Ferroelectric fatigue: what if pinned regions can come unpinned?

Question

I am modelling the fatigue of an Al0.7Sc0.3N capacitor with the statistical pinning model. The film is divided into many regions that carry equal shares of the switchable polarisation. Each region is blocked independently, with a probability p per cycle, and p is spread log-uniformly between p₁ and p₂. With P₀ the initial switchable polarisation and γ = 0.5772 (Euler's constant), this gives

P(N)/P₀ = [ln(1/(p₁N)) − γ] / ln(p₂/p₁), for 1/p₂ ≪ N ≪ 1/p₁.

My parameters are assumed, not measured: p₁ = 10⁻⁸, p₂ = 10⁻³ and P₀ = 2 C/m², for cycling at 10⁴ Hz. The model says that a blocked region stays blocked for good. Suppose instead that each blocked region has a small chance u of being freed in every cycle, say an assumed u = 10⁻⁶. What is the first correction to the formula, and does it matter after 10⁵ cycles? Blocking comes from defects drifting under the field, so I also expect curves taken at different frequencies to collapse when plotted against N/f. Does that survive?

Answer

In short: the first correction adds uN to the numerator. For your model capacitor at 10⁵ cycles it raises P/P₀ by about 0.0087, which is small. It grows in proportion to N while uN is small; once uN is no longer small, recovery turns the logarithmic decline into a plateau. The collapse against N/f survives if freeing is also a process in time, and fails if u is fixed per cycle.

1. Where the assumption enters

Take the regions that share one value of p, and let a(N) be the fraction of them still switching after N cycles, with a(0) = 1. Permanent blocking means

a(N+1) = (1 − p) a(N).

The assumption is the term that is missing on the right: nothing flows back from the blocked fraction 1 − a. The solution is a = (1 − p)^N, which becomes exp(−pN) for p ≪ 1.

Write L = ln(p₂/p₁). A log-uniform spread gives the interval dp the weight dp/(pL). The average over all regions is then

A₀(N) = (1/L) ∫ exp(−pN) dp/p = [E₁(p₁N) − E₁(p₂N)]/L,

with the integral running from p₁ to p₂, and E₁(x) the integral of exp(−t)/t from x to infinity. For small x, E₁(x) ≈ −γ − ln x, and for large x it vanishes. Inserting the two limits gives your formula.

2. Putting the missing term back

Let a blocked region be freed with probability u per cycle, the same u for every region, and let a freed region be blocked again with its old p. Then

a(N+1) = (1 − p) a(N) + u [1 − a(N)].

The stationary value is u/(p + u), and the distance from it shrinks by the factor 1 − p − u in each cycle. Hence

a(N) = [u + p (1 − p − u)^N]/(p + u).

For p + u ≪ 1 the power becomes exp[−(p + u)N]. Treating N as continuous, the slope is

da/dN = −p exp[−(p + u)N] = exp(−uN) × (slope without recovery).

The factor exp(−uN) does not contain p, so it survives the average over any distribution of p. If A is the average with recovery,

dA/dN = exp(−uN) dA₀/dN.

For the log-uniform spread, the factor p in the slope cancels the 1/p in the weight, and the remaining integral is elementary:

dA/dN = −exp(−uN) [exp(−p₁N) − exp(−p₂N)]/(LN).

3. The first correction

Both curves start at 1. Subtracting the two slopes and integrating over the cycle number n from 0 to N gives the gain from recovery:

A − A₀ = (1/L) ∫ [1 − exp(−un)] [exp(−p₁n) − exp(−p₂n)] dn/n.

To first order in u, 1 − exp(−un) is un. The n cancels, leaving

A − A₀ ≈ (u/L) { [1 − exp(−p₁N)]/p₁ − [1 − exp(−p₂N)]/p₂ }.

In the window 1/p₂ ≪ N ≪ 1/p₁ the first term in braces tends to N, and the second is at most 1/p₂, which is small compared with N. So

P(N)/P₀ ≈ [ln(1/(p₁N)) − γ + uN]/L,

for 1/p₂ ≪ N ≪ 1/p₁ and uN ≪ 1.

The sign is positive, as it must be when regions come back. The value uN/L is also an upper bound on the gain: 1 − exp(−un) never exceeds un, and the second bracket in the integral never exceeds 1. Inside the window the next term in the numerator is −(uN)²/4.

Your original formula has dropped another term linear in N, because the expansion of E₁ continues as −γ − ln x + x. That term is p₁N. The recovery term is u/p₁ times as large, a factor of 100 with your parameters, so it is the one to keep first.

4. Which regions produce the gain?

The same result follows from counting returns. A region of class p is blocked at cycle n with probability 1 − exp(−pn), is freed there with probability u, and then survives until N with probability exp[−p(N − n)]. Summing over n as an integral gives the gain of that class to first order in u:

u { [1 − exp(−pN)]/p − N exp(−pN) }.

For pN ≫ 1 this is about u/p: the region is freed, but is soon blocked again. For pN ≪ 1 it is about upN²/2: hardly any such region was blocked in the first place. The gain therefore comes mainly from regions with pN of order one. With x = pN, the average over the log-uniform spread is

(uN/L) ∫ { [1 − exp(−x)]/x − exp(−x) } dx/x.

The integrand is the derivative of −[1 − exp(−x)]/x, which rises from −1 at x = 0 to 0 at infinity. The integral is 1 and the gain is uN/L, as before.

5. Size in your capacitor

All numbers here belong to the model with your assumed parameters, not to Al0.7Sc0.3N as a material. They give L = 11.5. At N = 10⁵, p₁N = 0.00100 and p₂N = 100, so the logarithmic window applies, and uN = 0.100.

Formula without recovery: P/P₀ = 0.5499
First correction uN/L: 0.00869
Corrected formula: P/P₀ = 0.5585

In polarisation, the correction is 0.0174 C/m² out of the initial 2 C/m².

Endurance responds more visibly. Suppose the film reaches some level of P/P₀ after N₀ cycles without recovery. With recovery it reaches the same level at N′, where ln N′ − uN′ = ln N₀, so to first order N′ ≈ N₀(1 + uN₀). For N₀ = 10⁵ that stretches the cycle count by a factor of 1.10. Solving with the full average of the next section gives 1.11.

6. When uN is not small

The average can be done without expanding in u. The stationary part u/(p + u) gives a logarithm and the decaying part gives E₁ with shifted arguments:

A(N) = { ln[(p₁ + u)p₂/(p₁(p₂ + u))] + E₁((p₁ + u)N) − E₁((p₂ + u)N) }/L.

This needs p₂ + u ≪ 1, but no condition on uN. The comparison below uses the E₁ form of section 1 for permanent blocking.

N = 10⁴: permanent 0.750, with recovery 0.751, gain 7.8 × 10⁻⁴
N = 10⁵: permanent 0.550, with recovery 0.558, gain 0.0084
N = 10⁶: permanent 0.351, with recovery 0.420, gain 0.069
N = 10⁷: permanent 0.158, with recovery 0.401, gain 0.24

In the last line the model with recovery keeps more than twice the polarisation that permanent blocking would leave. The curve has reached its plateau there, because both E₁ terms have died out:

A(∞) = ln[(p₁ + u)p₂/(p₁(p₂ + u))]/L ≈ ln(u/p₁)/L, for p₁ ≪ u ≪ p₂.

The right-hand side is the share of regions with p < u. The plateau thus counts the regions that are freed more readily than they are blocked. Here A(∞) is 0.401.

The turn towards the plateau sets in around N = 1/u, which is 1.00 × 10⁶ cycles. On a plot of P/P₀ against ln N, the slope inside the window is −exp(−uN)/L. At N = 1/u it has fallen to 1/e of the slope for permanent blocking.

How far can the corrected formula of section 3 be trusted before the full average is needed? The plot shows both against N, together with permanent blocking, for p₁ = 10⁻⁸, p₂ = 10⁻³ and u = 10⁻⁶. The corrected formula follows the full average while N is well below 1/u, but beyond 1/u it turns upwards, whereas the full average levels off and permanent blocking continues to fall.

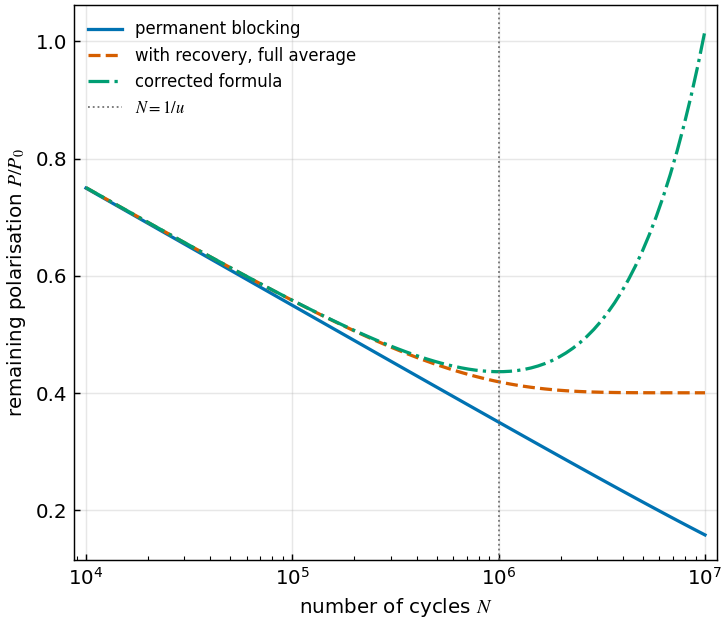

7. Does the collapse against N/f survive?

Let the drive waveform keep its shape when f changes, so that the time under field per cycle scales as 1/f. If defects block a region at a fixed rate r, averaged over the waveform, then p = r/f and pN = rt, with t = N/f. Without recovery, P/P₀ depends on t alone, and the curves collapse as you expect.

With recovery there are two cases.

(a) Freeing is also a process in time, with rate v. Then u = v/f and uN = vt. Everything still depends on t alone, and the collapse survives.

(b) Freeing is tied to the reversal itself, with the same u per cycle at every frequency. Then uN = uft, and with r₁ = p₁f the corrected formula reads

P/P₀ ≈ [ln(1/(r₁t)) − γ + uft]/L, for uft ≪ 1.

The frequency no longer drops out. At equal t, the faster drive leaves more polarisation, because it packs more chances of being freed into the same time under field.

For case (b), compare your 10⁴ Hz with 10⁵ Hz at the same t = 10.0 s. The faster drive has completed 1.00 × 10⁶ cycles by then, with p₁ and p₂ smaller by the factor f₁/f₂, where f₁ and f₂ are the two frequencies. Since uN is then 1.0, the full average is needed. It gives P/P₀ = 0.558 at the lower frequency and 0.618 at the higher one, where permanent blocking gives 0.550 for both.

So at 10⁵ cycles and 10⁴ Hz you can keep your formula and add uN to its numerator. To extrapolate to N of order 1/u or beyond, or to compare frequencies when u is fixed per cycle, use the full average of section 6.